KINEMATIC FACTOR AND MAXIMUM LABORATORY SCATTERING ANGLE

Premises and conventions. An ion of mass M₁, speed v₀ and kinetic energy E₀ = M₁v₀²/2 meets an atom of mass M₂ that is free and at rest in the laboratory. Newtonian mechanics holds. The collision is elastic: the total kinetic energy is the same long before and long after it. The mass ratio is A = M₂/M₁. After the collision the ion has speed v₁ and energy E₁, and the atom has speed v₂ and energy T = E₀ − E₁. The laboratory angle θ, between 0 and π, is the angle between the final and the initial velocity of the ion. The speed ratio is r = v₁/v₀, and the kinematic factor is K = E₁/E₀ = r².

PROBLEM 1. The equation for the speed ratio

Derive a quadratic equation for r at given A and θ. Show that each positive root satisfies both conservation laws.

Solution.
Conservation of momentum gives the momentum of the struck atom as the vector difference of the ion's initial and final momenta. Its square is

M₂²v₂² = M₁²(v₀² + v₁² − 2v₀v₁ cos θ).

Conservation of energy, multiplied by 2M₂, gives

M₂²v₂² = M₁M₂(v₀² − v₁²).

Equating the right-hand sides and dividing by M₁²v₀² gives

1 + r² − 2r cos θ = A(1 − r²),

or, with all terms on one side,

(1 + A)r² − 2r cos θ + 1 − A = 0.   (1)

Conversely, take a positive root r of (1) and assign to the atom the momentum that the ion has lost. Momentum is then conserved by construction, and (1) states that energy is conserved too. Each positive root is therefore a kinematically allowed outcome.

PROBLEM 2. The kinematic factor and its signs

Solve (1). Decide for A > 1, A = 1 and A < 1 which signs and which angles are allowed.

Solution.
A quarter of the discriminant of (1) is cos²θ − (1 + A)(1 − A) = A² − sin²θ. Hence

r = [cos θ ± √(A² − sin²θ)]/(1 + A),
K = {[cos θ ± √(A² − sin²θ)]/(1 + A)}².   (2)

The signs follow from comparing the square root with |cos θ|.

Case A > 1. Here A² − sin²θ > 1 − sin²θ = cos²θ, so the square root exceeds |cos θ|. The plus sign gives r > 0 and the minus sign gives r < 0. A speed ratio cannot be negative, so the plus sign alone applies, and every θ from 0 to π is allowed.

Case A = 1. The square root equals |cos θ|. For θ < π/2 the plus sign gives r = cos θ and K = cos²θ. The minus sign gives r = 0, an ion at rest, which has no direction of motion. For θ ≥ π/2 there is no positive root.

Case A < 1. A real root requires sin θ ≤ A. The square root is then smaller than |cos θ|, so both roots have the sign of cos θ. Positive roots require θ < π/2. Together the two conditions give

θ ≤ θmax = arcsin A.   (3)

Both signs apply for 0 ≤ θ < θmax, and the two roots coincide at θmax.

PROBLEM 3. What distinguishes the two signs

Let A < 1, and let Θ, between 0 and π, be the scattering angle of the ion in the centre-of-mass frame. Express K and θ through Θ, confirm (3), and assign a range of Θ to each sign in (2).

Solution.
The centre of mass moves at v₀/(1 + A). Relative to it the ion arrives at speed v₀ − v₀/(1 + A) = Av₀/(1 + A). In this frame the total momentum is zero, so conservation of kinetic energy leaves the ion's speed unchanged and the collision turns its velocity through Θ. Adding the velocity of the centre of mass gives the laboratory components

r cos θ = (1 + A cos Θ)/(1 + A),
r sin θ = A sin Θ/(1 + A).   (4)

The sum of their squares is

K = [1 + A(A + 2 cos Θ)]/(1 + A)².   (5)

Since A < 1, the first component is positive, and the ratio of the two gives

θ = arctan[A sin Θ/(1 + A cos Θ)],
dθ/dΘ = A(A + cos Θ)/[1 + A(A + 2 cos Θ)].

The denominator of the derivative is at least (1 − A)² and so is positive. Thus θ rises from 0 at Θ = 0 until cos Θ = −A, and then falls back to 0 at Θ = π. At the maximum

Θm = arccos(−A),
tan θ = A√(1 − A²)/(1 − A²) = A/√(1 − A²),

which means sin θ = A, in agreement with (3).

For the signs, let ρ = (1 + A)r. Equations (4) and (5) give

ρ(ρ − cos θ) = A² + A cos Θ = A(A + cos Θ).

By (2), ρ − cos θ equals plus or minus the square root. Since ρ > 0, the plus sign belongs to Θ < Θm and the minus sign to Θ > Θm. One laboratory angle below θmax thus arises from two different collisions, a softer one with the larger K and a harder one with the smaller K.

PROBLEM 4. Energies at the ends of the branches

For A < 1 find K and T at θ = 0 and at θ = θmax. Relate the two values K₊ and K₋ that belong to one angle.

Solution.
At θ = 0 the plus sign gives K = 1 and T = 0. The minus sign gives the head-on collision, Θ = π:

K = [(1 − A)/(1 + A)]²,   T = 4AE₀/(1 + A)².   (6)

The ion continues forward after this collision, since r = (1 − A)/(1 + A) > 0.

At θmax the square root in (2) vanishes and cos²θ = 1 − A², so

Klim = (1 − A²)/(1 + A)² = (1 − A)/(1 + A),   Tlim = 2AE₀/(1 + A).   (7)

The ratio of the energy transfer in (7) to that in (6) is (1 + A)/2. The largest deflection therefore does not coincide with the largest energy transfer.

The product of the roots of (1) is (1 − A)/(1 + A). Squaring it gives

K₊K₋ = Klim².   (8)

At every angle below θmax, the geometric mean of the two ion energies is the ion energy at θmax.

PROBLEM 5. Bismuth ions in silicon dioxide at 200 keV

A Bi ion of 200 keV makes a single elastic collision in SiO₂. The struck atom is treated as free and at rest. The given masses are 208.98 amu for Bi, 15.999 amu for O and 28.085 amu for Si.

(a) Find the maximum laboratory angle for a collision with O, and the energies there and in the head-on collision.
(b) Find the possible energies of a Bi ion scattered by O through 3°.
(c) A Bi ion leaves its single collision at 6°. Identify the struck atom and find the possible ion energies.

Solution.
(a) The mass ratio is A = 0.0766, which is below 1. Equation (3) gives

θmax = arcsin A = 4.39°,

reached at the centre-of-mass angle Θm = 94.4°. From (7) and (6):

At θmax: K = 0.858, ion energy 172 keV, O recoil energy 28.4 keV.
Head-on: K = 0.736, ion energy 147 keV, O recoil energy 52.8 keV.

(b) The angle 3° lies below θmax, so both signs in (2) apply. The centre-of-mass angles follow from (5), solved for cos Θ.

Plus sign: K₊ = 0.959, Θ = 46.1°, ion energy 192 keV, O recoil energy 8.11 keV.
Minus sign: K₋ = 0.767, Θ = 140°, ion energy 153 keV, O recoil energy 46.6 keV.

The two centre-of-mass angles lie on either side of Θm, as Problem 3 requires. The geometric mean of the two ion energies is 172 keV, which equals the ion energy at θmax in (a), as (8) requires.

(c) The angle 6° exceeds θmax for O, so a single collision with O is excluded. For Si the mass ratio is 0.134 and

θmax = 7.72°,

which exceeds 6°. Since SiO₂ contains Si and O, the struck atom is Si. Equation (2) with the mass ratio of Si gives two possible ion energies: 181 keV with the plus sign and 129 keV with the minus sign. The angle identifies the struck atom here, and the ion energy then distinguishes the softer collision from the harder one.

The centre-of-mass angle Θ is varied over its full range in the plot of the laboratory angle θ, with the mass ratio A fixed at 0.0766 for O and 0.134 for Si. The line at 3° crosses the O curve twice, once on each side of its maximum. The line at 6° passes above the whole O curve but crosses the Si curve twice, at the softer and the harder collision.

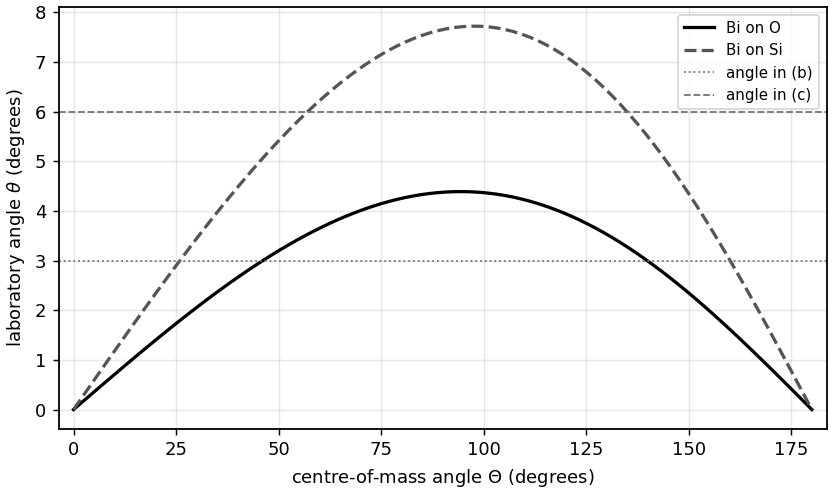

